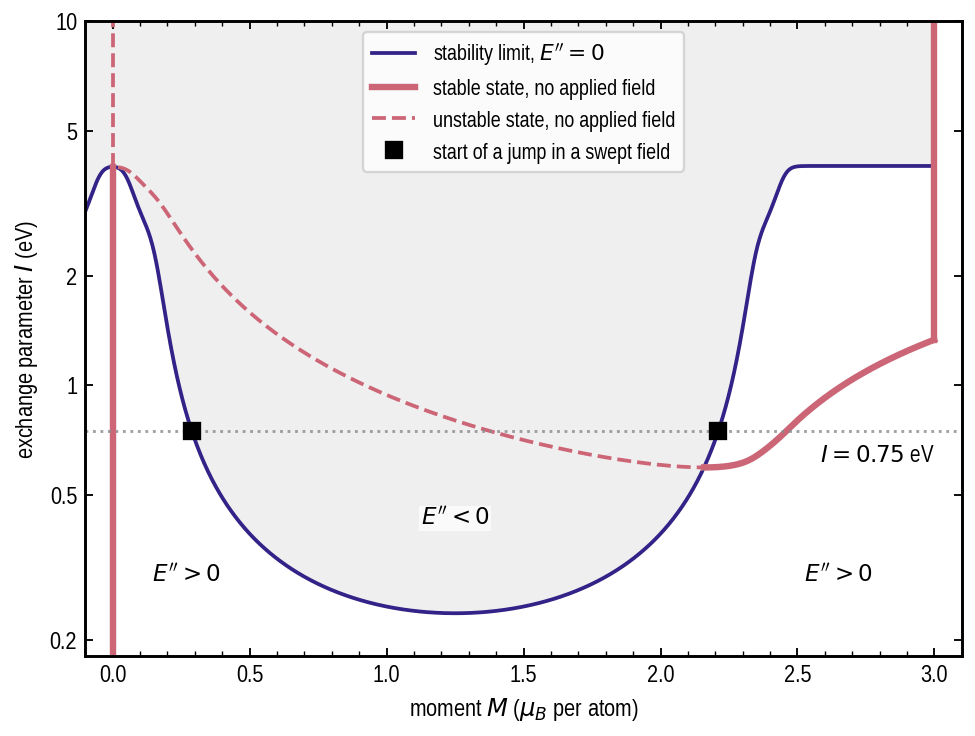

**Problem.** A model metal has three electrons per atom in a rigid band: two narrow peaks in the density of states on a thin, flat background. In mean-field theory at zero temperature, its energy at a uniform moment $M$ (in $\mu_B$ per atom) is the band energy minus $IM^2/4$. Take $I=0.75$ eV, the dotted line.

(a) Over what range of $M$ is exchange a correction to the band's stiffness, and where does it dominate?  
(b) How much does a field of 100 T change the moment of each stable state?  
(c) What field drives the nonmagnetic state to its jump, and does linear response predict it?

**Reading the sheet.** Let $I_c(M)$ be the height of the blue curve and $I_s(M)$ that of the salmon curve, solid or dashed. Exchange contributes $-I/2$ to the curvature $E''$ and $-IM/2$ to the slope $E'$. The blue curve marks zero curvature and the salmon curve zero slope, so the band's own contributions must be $I_c/2$ and $I_sM/2$. Hence

$$E''=\frac{I_c-I}{2},\qquad h=E'=\frac{M\,(I_s-I)}{2},$$

where $h=\mu_BB$ is the field, as an energy, that holds the moment $M$. The axis is logarithmic, so subtract values in eV, not lengths on the page.

**(a) Exchange against band stiffness.** The ratio of the two terms in $E''$ is $I/I_c$.

- At $M=0$, $I_c\approx4.0$ eV and the ratio is $0.75/4.0\approx0.19$. Exchange is a correction.
- The ratio reaches one half where the blue curve passes 1.5 eV, near $M=0.2$ and again near $2.3$.
- It reaches 1 at the black squares, only about $0.1\,\mu_B$ further in.
- At the bottom of the trough, $I_c\approx0.24$ eV and exchange is about three times the band term.

The changeover is abrupt because the Fermi levels of the two spins move from the thin background into the peaks, where transferring electrons between spins costs little extra energy.

**(b) A field of 100 T.** Here $h=5.79\times10^{-5}\times100=0.0058$ eV. For the nonmagnetic state,

$$\chi=\frac{1}{E''}=\frac{2}{4.0-0.75}\approx0.62\ \text{eV}^{-1},\qquad \Delta M=\chi h\approx0.0036 .$$

Without exchange, $\chi$ would be $2/4.0=0.50$ eV$^{-1}$, so exchange adds roughly a quarter to a very small moment.

The other stable state is the metastable ferromagnet, where the dotted line meets the thick salmon curve. Read its moment there, then go straight up to the blue curve. You arrive just below the plateau, at about 3.8 eV, which gives

$$\Delta M\approx\frac{2}{3.8-0.75}\times0.0058\approx0.0038 .$$

Divided by the moment you read, this is a change of less than 0.2%. The two states differ enormously in moment but hardly at all in susceptibility: in both, the Fermi levels lie almost entirely on the flat background. A measurement of $\chi$ alone would barely tell them apart.

**(c) The jump.** The nonmagnetic branch ends at the left square, $M\approx0.29$. Directly above it the dashed curve stands at $I_s\approx2.4$ eV, so

$$h\approx\frac{0.29\,(2.4-0.75)}{2}\approx0.24\ \text{eV},$$

or about $4\times10^3$ T. Linear response would ask for $0.29/0.62\approx0.47$ eV to reach the same moment, twice too much. The error comes from the fall of the dashed curve between $M=0$ and the square: the band becomes easier to polarize as it is polarized.

This is the field at which the local minimum disappears for a uniform moment. Thermal activation or local nucleation could start the transition earlier. Its size reflects the energy scale chosen for the model band, not a particular material.

**The scale.** At 100 T, nonlinearity is negligible and exchange is a modest correction. Near $0.2\,\mu_B$ exchange already cancels half of the band's stiffness, and another $0.1\,\mu_B$ removes the rest.